**Student:** My hybrid has a phase error $e$ of 10° at the edge of the C band. With quadrature-to-in-phase amplitude ratio $g$, the image rejection, a power ratio, is

$$R_0=\frac{N_0}{D_0}=\frac{1+2g\cos e+g^2}{1-2g\cos e+g^2}.$$

For small $g-1$ and $e$ that is $4/[(g-1)^2+e^2]$ to leading order. What is there left to assume?

**Lecturer:** That both beat signals arrive together. Suppose the guides from the hybrid to the quadrature photodiodes are longer by $\Delta L$ than the in-phase ones. With group index $n_g$, constant across both sidebands, the quadrature beat is late by $\tau=n_g\Delta L/c$.

**Student:** A delay is a phase. I'll fold it into $e$ and keep the formula.

**Lecturer:** Test that. Let the local oscillator be at $\omega_0$, the wanted tone at $\omega_0+\Omega$ and an equally strong image at $\omega_0-\Omega$, with $\Omega>0$. Fields vary as $e^{i\omega t}$, and $g$ and $e$ are the same for both tones. Up to a common factor, and with the time origin chosen separately for each tone, the balanced photocurrents are

$$I=\cos(\pm\Omega t),\qquad Q=g\sin[\pm\Omega(t-\tau)+e],$$

with the upper sign for the wanted tone. Write $u=\Omega\tau$. What phase error does each tone see?

**Student:** The wanted tone sees $e-u$, the image $e+u$. So no single $e$ covers both.

**Lecturer:** That is where equal delay enters: it makes the two errors equal. Now form $I+iQ$ and keep the part varying as $e^{i\Omega t}$. Its coefficients are

$$\tfrac12\left[1+g\,e^{i(e-u)}\right]\ \text{(wanted)},\qquad \tfrac12\left[1-g\,e^{-i(e+u)}\right]\ \text{(image)}.$$

The ratio of their squared magnitudes is

$$R=\frac{1+2g\cos(e-u)+g^2}{1-2g\cos(e+u)+g^2}.$$

At $u=0$ your formula returns.

**Student:** Surely the correction starts at $u^2$, since the shifts are opposite?

**Lecturer:** Differentiate $\ln R$ at $u=0$:

$$\left.\frac{d\ln R}{du}\right|_0=2g\sin e\left(\frac1{N_0}-\frac1{D_0}\right).$$

Since $D_0-N_0=-4g\cos e$, the first correction is

$$\Delta\ln R=-\frac{8g^2\sin e\cos e}{(1+g^2)^2-4g^2\cos^2 e}\,u.$$

It is linear in $u$ whenever $\sin e\cos e\neq0$.

**Student:** Fine, but a few micrometres of guide can't matter.

**Lecturer:** Take a model hybrid with your 10° and a beat frequency $\Omega/2\pi$ of 10 GHz. Assume $g=$ 1.05, $n_g=$ 4.2 and $\Delta L=$ 20 µm.

| Quantity | Value |
|---|---|
| Delay phase $u$ | 1.01° |
| Rejection with equal delays | 20.84 dB |
| First correction | -0.80 dB |
| Change from the full formula | -0.77 dB |

The first correction lies within a tenth of the full change.

**Student:** So the longer guide costs me rejection. Does it do so on either sideband?

**Lecturer:** No. If the lower tone is the wanted one, keep the part varying as $e^{-i\Omega t}$. The two errors swap, so $u\to-u$ in $R$. The first correction changes sign, and in this model the same extra length raises the rejection, to 21.68 dB.

The rejection falls as the guide gets longer when the upper tone is wanted and rises when the lower one is, and both full curves bend upward from their first-order lines. Plotted is the rejection in decibels against $\Delta L$, with $e=$ 10°, $g=$ 1.05, $n_g=$ 4.2 and a beat frequency of 10 GHz held fixed.

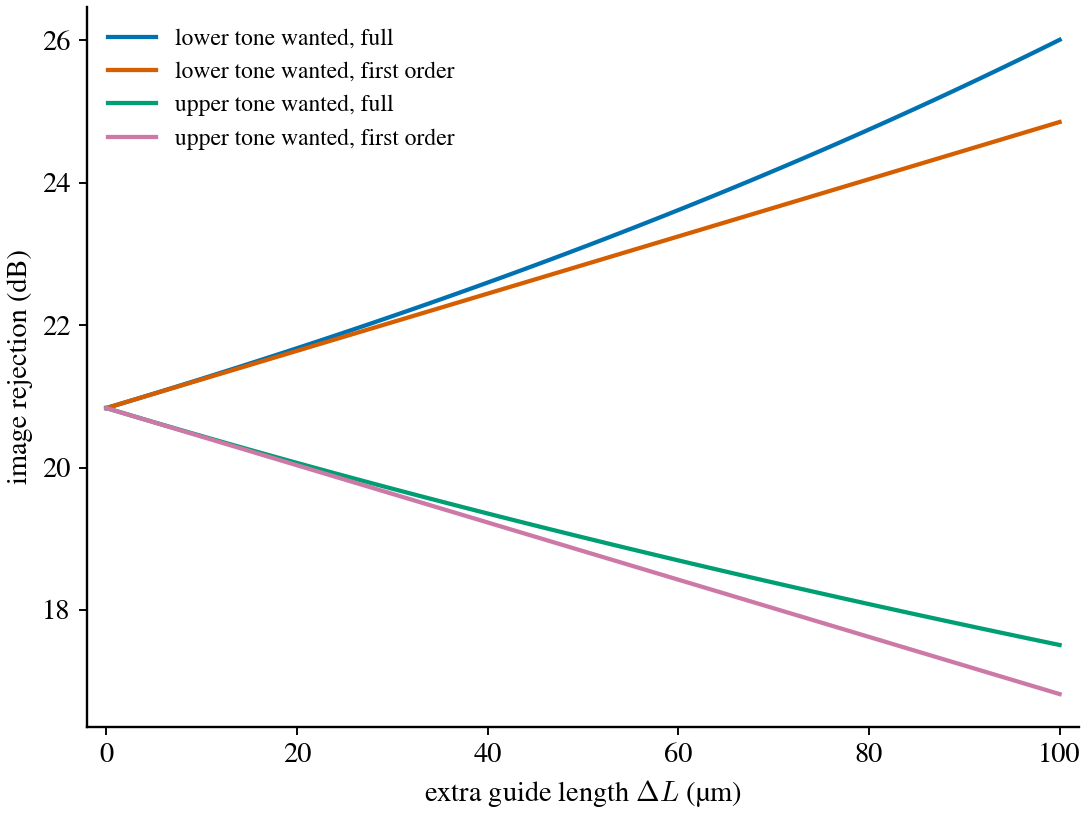

